# Reparametrisation constraints from four proton states

I set $\hbar=c=1$ and $\alpha=e^2/4\pi$, with metric $(+,-,-,-)$. For a spin-½ proton of mass $M$ and charge $+e$, I take the NRQED Hamiltonian through $1/M^3$, without terms quadratic in the field strengths, to be

$$
\begin{aligned}
H={}&M+eA^0+c_2\frac{\boldsymbol\pi^2}{2M}-c_4\frac{\boldsymbol\pi^4}{8M^3}-c_F\frac{e\,\boldsymbol\sigma\cdot\mathbf B}{2M}\\
&+\frac{e}{8M^2}\big[-c_D\nabla\cdot\mathbf E+c_S\,\boldsymbol\sigma\cdot(\boldsymbol\pi\times\mathbf E-\mathbf E\times\boldsymbol\pi)\big]\\
&+\frac{e}{8M^3}\big[c_{W1}\{\boldsymbol\pi^2,\boldsymbol\sigma\cdot\mathbf B\}-2c_{W2}\,\pi^i(\boldsymbol\sigma\cdot\mathbf B)\pi^i\\
&\qquad+c_{p'p}(\boldsymbol\sigma\cdot\boldsymbol\pi\;\mathbf B\cdot\boldsymbol\pi+\boldsymbol\pi\cdot\mathbf B\;\boldsymbol\sigma\cdot\boldsymbol\pi)+c_M\{\pi^i,(\nabla\times\mathbf B)^i\}\big].
\end{aligned}\tag{1}
$$

Here $\boldsymbol\pi=\mathbf p-e\mathbf A$, and $\nabla$ acts on the fields alone.

## Four states, one mode

I keep two momenta $\mathbf p,\mathbf p'$, with energies $E,E'$ and two spin states each. One classical mode $A^\mu\propto e^{i\mathbf q\cdot\mathbf r-i\omega t}$ connects them, with $\mathbf q=\mathbf p'-\mathbf p$ and $\omega=E'-E$. To first order in the field the matrix element is $e(\rho A^0-\mathbf j\cdot\mathbf A)$, where $\rho$ and $\mathbf j$ are $2\times2$ spin matrices. I abbreviate

$$
\mathbf P=\mathbf p+\mathbf p',\quad \mathbf n=\mathbf q\times\mathbf P,\quad s=\mathbf p^2+\mathbf p'^2,\quad \Delta=\mathbf P\cdot\mathbf q,\quad q=|\mathbf q|.
$$

My model proton has $E=\sqrt{M^2+\mathbf p^2}$, whose expansion gives $c_2=c_4=1$. I insert $\mathbf B=i\mathbf q\times\mathbf A$ and $\mathbf E=-i\mathbf qA^0+i\omega\mathbf A$ in (1), with $\omega=\Delta/2M$ at leading order:

$$
\begin{aligned}
\rho_{\rm eff}={}&1-\frac{c_Dq^2-ic_S\,\boldsymbol\sigma\cdot\mathbf n}{8M^2},\\
\mathbf j_{\rm eff}={}&\frac{\mathbf P+ic_F\,\boldsymbol\sigma\times\mathbf q}{2M}-\frac{1}{16M^3}\Big\{2(s+c_Mq^2)\mathbf P+(c_D-2c_M)\Delta\,\mathbf q\\
&+2i\big[(c_{W1}-c_{W2})s+c_{W2}q^2\big]\boldsymbol\sigma\times\mathbf q+ic_S\Delta\,\boldsymbol\sigma\times\mathbf P-ic_{p'p}\,\mathbf n\,(\boldsymbol\sigma\cdot\mathbf P)\Big\}.
\end{aligned}\tag{2}
$$

## Closed-form solution

I give the model the covariant vertex

$$
\Gamma^\mu=(F_1+F_2)\gamma^\mu-F_2\frac{(p+p')^\mu}{2M},\qquad F_1=1+f_1z,\quad F_2=\kappa+f_2z,
$$

with $z=(\omega^2-q^2)/M^2$. In the Dirac representation the unit-norm spinors are $u=N(\chi,a\chi)$, where $\chi$ is a Pauli spinor, $a=\boldsymbol\sigma\cdot\mathbf p/(E+M)$ and $N^2=(E+M)/2E$. Then $\bar u'\Gamma^\mu u$ gives

$$
\begin{aligned}
\rho&=NN'\Big[(F_1+F_2)(1+a'a)-F_2\frac{E+E'}{2M}(1-a'a)\Big],\\
\mathbf j&=NN'\Big[(F_1+F_2)(\boldsymbol\sigma a+a'\boldsymbol\sigma)-F_2\frac{\mathbf P}{2M}(1-a'a)\Big].
\end{aligned}\tag{3}
$$

I expand through $1/M^3$ and use the vector identity

$$
\mathbf P(\boldsymbol\sigma\cdot\mathbf n)=\mathbf n(\boldsymbol\sigma\cdot\mathbf P)+(2s-q^2)\,\boldsymbol\sigma\times\mathbf q-\Delta\,\boldsymbol\sigma\times\mathbf P
$$

to reach the structures of (2):

$$
\begin{aligned}
\rho\simeq{}&1-\frac{(1+2\kappa+8f_1)q^2-i(1+2\kappa)\,\boldsymbol\sigma\cdot\mathbf n}{8M^2},\\
\mathbf j\simeq{}&\frac{\mathbf P+i(1+\kappa)\boldsymbol\sigma\times\mathbf q}{2M}-\frac{1}{16M^3}\Big\{\big[2s+(\kappa+8f_1)q^2\big]\mathbf P+(1+\kappa)\Delta\,\mathbf q\\
&+i\big[2s+(\kappa+8f_1+8f_2)q^2\big]\boldsymbol\sigma\times\mathbf q+i(1+2\kappa)\Delta\,\boldsymbol\sigma\times\mathbf P-i\kappa\,\mathbf n\,(\boldsymbol\sigma\cdot\mathbf P)\Big\}.
\end{aligned}
$$

I read off the coefficients and evaluate them for the assumed model parameters $\kappa$ = 1.8, $f_1$ = 2 and $f_2$ = 5.

| Coefficient | Closed form | Model value |
|---|---|---|
| $c_F$ | $1+\kappa$ | 2.8 |
| $c_S$ | $1+2\kappa$ | 4.6 |
| $c_D$ | $1+2\kappa+8f_1$ | 20.6 |
| $c_M$ | $\kappa/2+4f_1$ | 8.9 |
| $c_{W1}$ | $1+\kappa/2+4f_1+4f_2$ | 29.9 |
| $c_{W2}$ | $\kappa/2+4f_1+4f_2$ | 28.9 |
| $c_{p'p}$ | $\kappa$ | 1.8 |

Eliminating the three parameters from these seven coefficients leaves four relations:

$$
\boxed{c_S=2c_F-1,\quad c_{W2}=c_{W1}-1,\quad c_{p'p}=c_F-1,\quad 2c_M=c_D-c_F.}\tag{4}
$$

For a check at finite momentum I choose $\mathbf p=xM(0,0,1)$, $\mathbf p'=xM(1,0,2)$ and $\boldsymbol\epsilon=(1,2,3)$. With spin up along the third axis, I compute the mismatch $d=|\langle\uparrow|\boldsymbol\epsilon\cdot(\mathbf j-\mathbf j_{\rm eff})|\uparrow\rangle|$ between (3) and (2).

| $x$ | $d$, tabulated coefficients | $d$, $c_M$ raised by 1 | $d$, $c_{p'p}$ raised by 1 |
|---|---|---|---|
| 0.008 | 5.16 × 10⁻⁹ | 2.61 × 10⁻⁷ | 3.86 × 10⁻⁷ |
| 0.004 | 1.61 × 10⁻¹⁰ | 3.21 × 10⁻⁸ | 4.81 × 10⁻⁸ |
| 0.002 | 5.04 × 10⁻¹² | 4.00 × 10⁻⁹ | 6.00 × 10⁻⁹ |

The last halving of $x$ divides the three mismatches by 32.0, 8.03 and 8.01. The matched current $\mathbf j_{\rm eff}$ thus errs at fifth order in momentum, while either broken relation produces an error at third order.

The momentum scale $x$ varies continuously in the figure, which shows the three mismatches $d$ on logarithmic axes for the same $\boldsymbol\epsilon$ and spin state, with $\kappa$ = 1.8, $f_1$ = 2 and $f_2$ = 5. At small $x$ the curve for the tabulated coefficients has slope 5, while raising $c_M$ or $c_{p'p}$ by 1 gives slope 3. The curves draw together at larger $x$, where the higher-order terms omitted from (2) mask the broken relation.

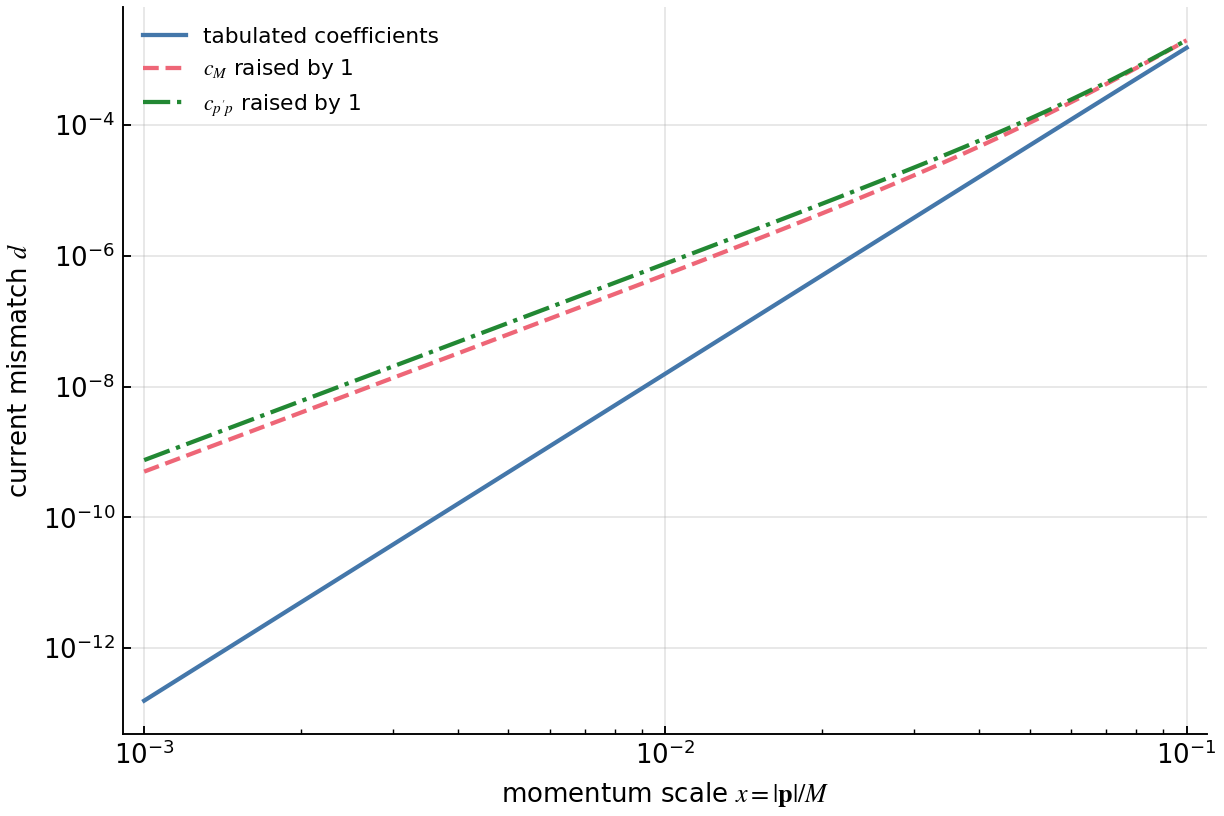

## The general statement

I now drop the model vertex and let the coefficients be arbitrary. Equation (1) is written in the rest frame of the reference velocity $v=(1,\mathbf 0)$. An infinitesimal shift to $v=(1,-\boldsymbol\eta)$ changes the momenta measured in that frame by $\delta\mathbf p=E\boldsymbol\eta$ and the energies by $\delta E=\boldsymbol\eta\cdot\mathbf p$. Invariance of the dispersion law requires $E\,\partial E/\partial\mathbf p=\mathbf p$, hence $c_2=c_4=1$.

The covariantly normalised current $J^\mu=(\sqrt{EE'}/M)(\rho,\mathbf j)$ must transform as a four-vector, with a Wigner rotation of each spin:

$$
\delta J^0=\boldsymbol\eta\cdot\mathbf J+i(\theta'J^0-J^0\theta),\qquad
\delta\mathbf J=\boldsymbol\eta J^0+i(\theta'\mathbf J-\mathbf J\theta),
$$

where $\theta=\boldsymbol\sigma\cdot(\boldsymbol\eta\times\mathbf p)/[2(E+M)]$. I insert (2) and subtract the right sides from the left. At order $1/M$ the first equation leaves

$$
\frac{i}{4M}(c_S-2c_F+1)\,\boldsymbol\sigma\cdot(\mathbf q\times\boldsymbol\eta)=0 .
$$

With $c_S$ so fixed, the second leaves, at order $1/M^2$,

$$
\begin{aligned}
0={}&(c_D-2c_M-c_F)\big[q^2\boldsymbol\eta-(\boldsymbol\eta\cdot\mathbf q)\mathbf q\big]-2i(c_{W1}-c_{W2}-1)(\boldsymbol\eta\cdot\mathbf P)\,\boldsymbol\sigma\times\mathbf q\\
&+i(c_{p'p}-c_F+1)\big[(\mathbf q\times\boldsymbol\eta)(\boldsymbol\sigma\cdot\mathbf P)+\mathbf n(\boldsymbol\sigma\cdot\boldsymbol\eta)\big].
\end{aligned}
$$

The first structure is spin independent, and the third survives for $\boldsymbol\eta\perp\mathbf P$, where the second vanishes. Each prefactor must therefore vanish separately, and I recover (4).

This argument uses no expansion in $\alpha$. The constraints hold to all orders, provided the matching to (1) uses a regulator that preserves gauge and Lorentz invariance. They leave $c_F$, $c_D$ and $c_{W1}$ free, and my model reaches every such choice through

$$
\kappa=c_F-1,\qquad f_1=\frac{c_D-2c_F+1}{8},\qquad f_2=\frac{2c_{W1}-c_D+c_F-2}{8}.
$$

## Consequence for hydrogen

In the centre-of-mass frame, let $\mathbf r$ point from the electron, of mass $m$, to the proton. To first order in its velocity, the electron's charge produces $\mathbf E=-e\mathbf r/4\pi r^3$ and $\mathbf B=-(\mathbf p/m)\times\mathbf E$ at the proton. With $\mathbf L=\mathbf r\times\mathbf p$ and proton spin $\mathbf S=\boldsymbol\sigma/2$, the $c_F$ and $c_S$ terms of (1) give the hyperfine spin–orbit interaction

$$
H_{LS}=\frac{\alpha}{r^3}\left[\frac{c_F}{mM}+\frac{2c_F-1}{2M^2}\right]\mathbf L\cdot\mathbf S .
$$

In the Coulomb 2P state $\langle r^{-3}\rangle=(\mu\alpha)^3/24$, with $\mu=mM/(m+M)$. With the electron and proton masses and my assumed $\kappa$, the two parts of the coefficient of $\mathbf L\cdot\mathbf S$, divided by Planck's constant, are 22.2 MHz and 9.94 kHz in the model. Reparametrisation invariance fixes the second part from the same magnetic coefficient $c_F$ that sets the first.